Momentum density of Li²⁺ 2s and 2p: response to charge, shell and population

Question

An electron momentum spectroscopy run on Li²⁺ has the four orbitals of the n = 2 shell equally populated. The momentum density is read at three fixed momenta, p₁ = 0, p₂ = 1.5 and p₃ = 3 atomic units. In which direction, and by what factor, does each reading move if we (a) raise the nuclear charge, (b) prepare another shell, or (c) change the share of 2s?

Premises and conventions

We use atomic units, with momentum in ħ/a₀ and momentum density in (a₀/ħ)³. One nonrelativistic electron moves in the potential −Z/r of a fixed point nucleus, and spin is left out. The momentum function is φ(𝐩) = (2π)^(−3/2) ∫ exp(−i𝐩·𝐫) ψ(𝐫) d³r, with constant phases dropped and p = |𝐩|.

We assume the plane-wave impulse approximation and perfect momentum resolution. The bound electron's momentum is then the sum of the two outgoing electron momenta minus the incoming one. The rate per ion, divided by the kinematic and electron–electron scattering factors, is proportional to |φ|² averaged over the orbital populations. A "reading" is this averaged density, normalised to one electron.

From momentum space to the three-sphere

Write the energy as −p₀²/2 and put D = p² + p₀². The Schrödinger equation is

D φ(𝐩) = (Z/π²) ∫ φ(𝐩′) d³p′/|𝐩 − 𝐩′|².  (1)

Fock's projection maps 𝐩 to the point u = (sin χ 𝐩/p, cos χ) on the unit sphere S³ in four dimensions, with

cos χ = (p² − p₀²)/D,  sin χ = 2p₀p/D.

Zero momentum goes to the pole χ = π, p = p₀ to the equator, and infinite momentum to χ = 0. The surface element and the chord length are

dΩ = (2p₀/D)³ d³p,  |u − u′|² = 4p₀² |𝐩 − 𝐩′|²/(DD′).

Substituting

φ(𝐩) = 4p₀^(5/2) Y(u)/D²  (2)

turns (1) into

Y(u) = [Z/(2π²p₀)] ∫ Y(u′) dΩ′/|u − u′|².  (3)

The kernel is unchanged by all rotations of S³, so the angular momentum symmetry SO(3) is enlarged to SO(4). The orthonormal harmonics of degree n − 1 are

Y_nlm = N_nl sin^l(χ) C^(l+1)_(n−l−1)(cos χ) Y_lm(𝐩/p),  (4)

N_nl = 2^l l! √[2n (n − l − 1)!/(π (n + l)!)].

Here C is a Gegenbauer polynomial, Y_lm is a normalised spherical harmonic, and l runs from 0 to n − 1. These n² functions obey the addition theorem

Σ_lm Y_nlm(u) Y*_nlm(u′) = n sin(nω)/(2π² sin ω),  (5)

where ω is the angle between u and u′.

For 0 < t < 1 the Gegenbauer generating function is

1/(1 − 2t cos ω + t²) = Σ_n t^(n−1) sin(nω)/sin ω,  n = 1, 2, …

By (5), this kernel multiplies Y_nlm by 2π²t^(n−1)/n. As t → 1 it becomes 1/|u − u′|², so (3) requires p₀ = Z/n.

From (2), |φ|² d³p = (1 − cos χ)|Y|² dΩ. Since |Y_nlm|² is even in cos χ, φ is normalised to one. Since D(1 − cos χ) = 2p₀², the mean of D is 2p₀², and every orbital of the shell has ⟨p²⟩ = p₀².

The shell density

At ω = 0 the sum (5) equals n²/(2π²). With (2), the shell sum is

S(p) = Σ_lm |φ_nlm|² = 8n²p₀⁵/[π²(p² + p₀²)⁴].  (6)

An equally populated shell gives the reading ρ = S/n², which depends on Z and n through p₀ alone. For n = 2, the harmonics (4) split the sum into

|φ_2s|² = S cos²χ,  Σ_m |φ_2pm|² = S sin²χ.  (7)

Our reference ion has p₀ = 1.50. Its 2s and 2p orbitals share the binding energy 30.6 eV, so selecting that energy collects both. The three readings are 0.240, 0.0150 and 3.84 × 10⁻⁴, taken at cos χ = −1, 0 and 3/5.

Changes (a) and (b): reasoning

Changing Z or n multiplies p₀ by a factor λ. A larger p₀ spreads the same total probability over larger momenta, so the centre must fall and the tail must rise. Differentiating (6) at fixed p gives the size:

∂ ln ρ/∂ ln p₀ = 1 + 4 cos χ.  (8)

The slope runs from −3 at the centre to 5 in the far tail and changes sign at p = √(3/5) p₀. At our three momenta it is −3, 1 and 17/5. A small increase of p₀ therefore lowers the first reading and raises the other two.

The second derivative with respect to ln p₀ is −4 sin²χ, so ln ρ lies on or below its tangent. The ratio R of new to old reading obeys

R ≤ λ^(1 + 4 cos χ),  (9)

with χ taken for the reference ion and equality at p = 0.

Going to n = 3, equally populated, means λ = 2/3. The first reading must rise by 27/8, and (9) forces the other two to fall. Raising Z means λ > 1. The first reading must fall, but the bounds on the other two exceed one and leave the sign of a finite change open.

Changes (a) and (b): calculation

With x = p/p₀ formed from the reference p₀, (6) gives

R = λ⁵ [(x² + 1)/(x² + λ²)]⁴.  (10)

R runs monotonically from λ⁻³ to λ⁵ as x grows. The old and new curves therefore cross once, at

p_c = p₀ √[(λ² − λ^(5/4))/(λ^(5/4) − 1)].  (11)

The table lists R, with the bound (9) in parentheses.

Target | λ | R at p₁ | R at p₂ | R at p₃ | p_c
Be³⁺, n = 2 | 4/3 | 0.422 | 1.13 (1.33) | 2.36 (2.66) | 1.34
B⁴⁺, n = 2 | 5/3 | 0.216 | 1.01 (1.67) | 3.81 (5.68) | 1.49
C⁵⁺, n = 2 | 2 | 0.125 | 0.819 (2) | 4.88 (10.6) | 1.63
Li²⁺, n = 3 | 2/3 | 3.38 | 0.484 (0.667) | 0.211 (0.252) | 0.945

The first and third readings follow the signs of the slopes in every row. The second rises for Be³⁺, rises less for B⁴⁺ and falls for C⁵⁺, because the crossing has by then moved beyond p₂. Li²⁺ in its 1s state also has λ = 2, so it gives the same curve as the equally populated n = 2 shell of C⁵⁺.

Change (c): reasoning

Return to Li²⁺ with n = 2. Put a fraction f in 2s and divide the rest equally among the three 2p orbitals. The reference is f = 1/4.

By (7), 2p vanishes at p₁, so the first reading is proportional to f. The 2s node lies at p₂, so the second is proportional to 1 − f. Raising f thus moves probability away from p₀ towards the centre. Since ⟨p²⟩ cannot change, some probability must also move outwards. At p₃ the 2s share of the shell sum is cos²χ = 9/25, which exceeds 1/4, so the third reading rises with f.

Change (c): calculation

The reading is ρ_f = S[f cos²χ + (1 − f) sin²χ/3]. Dividing by ρ = S/4 gives

ρ_f/ρ = 1 + (4f − 1)(4 cos²χ − 1)/3.  (12)

Population | ratio at p₁ | ratio at p₂ | ratio at p₃
Pure 2p, f = 0 | 0 | 1.33 | 0.85
f = 1/2 | 2.00 | 0.67 | 1.15
Pure 2s, f = 1 | 4.00 | 0 | 1.44

The ratio equals one for every f where cos χ = ±1/2, that is, at p = p₀/√3 = 0.866 and p = √3 p₀ = 2.60. Between these momenta χ covers π/3 to 2π/3. The reference probability element is (2/π)(1 − cos χ) sin²χ dχ, and its term odd in cos χ cancels over this band. The probability in the band therefore changes by

ΔW = [2(4f − 1)/(3π)] ∫ (4 cos²χ − 1) sin²χ dχ = −√3 (4f − 1)/(4π).

Pure 2s preparation moves a probability of 0.413 out of the band.

The two kinds of change can be told apart by their crossings. A change of Z or n crosses the reference curve once and multiplies ⟨p²⟩ by λ². A change of the 2s share crosses it twice, at momenta independent of f, and leaves ⟨p²⟩ unchanged.

Over which momenta does each change raise the reading, and over which does it lower it? The plot shows the ratio of the new reading to that of the reference ion (p₀ = 1.50) for Be³⁺ and C⁵⁺ with n = 2 and Li²⁺ with n = 3, all equally populated, and for Li²⁺ with n = 2 and f = 1/2. The first three curves pass through one once, at p = 1.34, 1.63 and 0.945 respectively, while the curve for f = 1/2 dips below one only between p = 0.866 and 2.60.

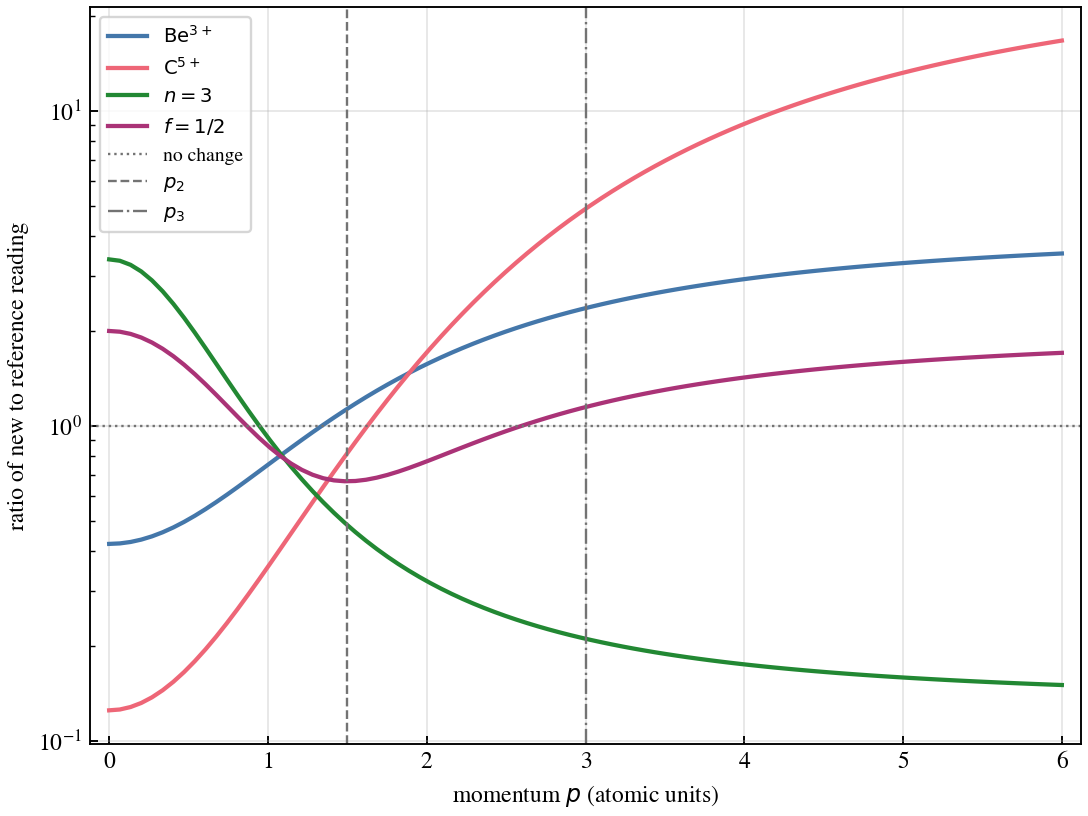

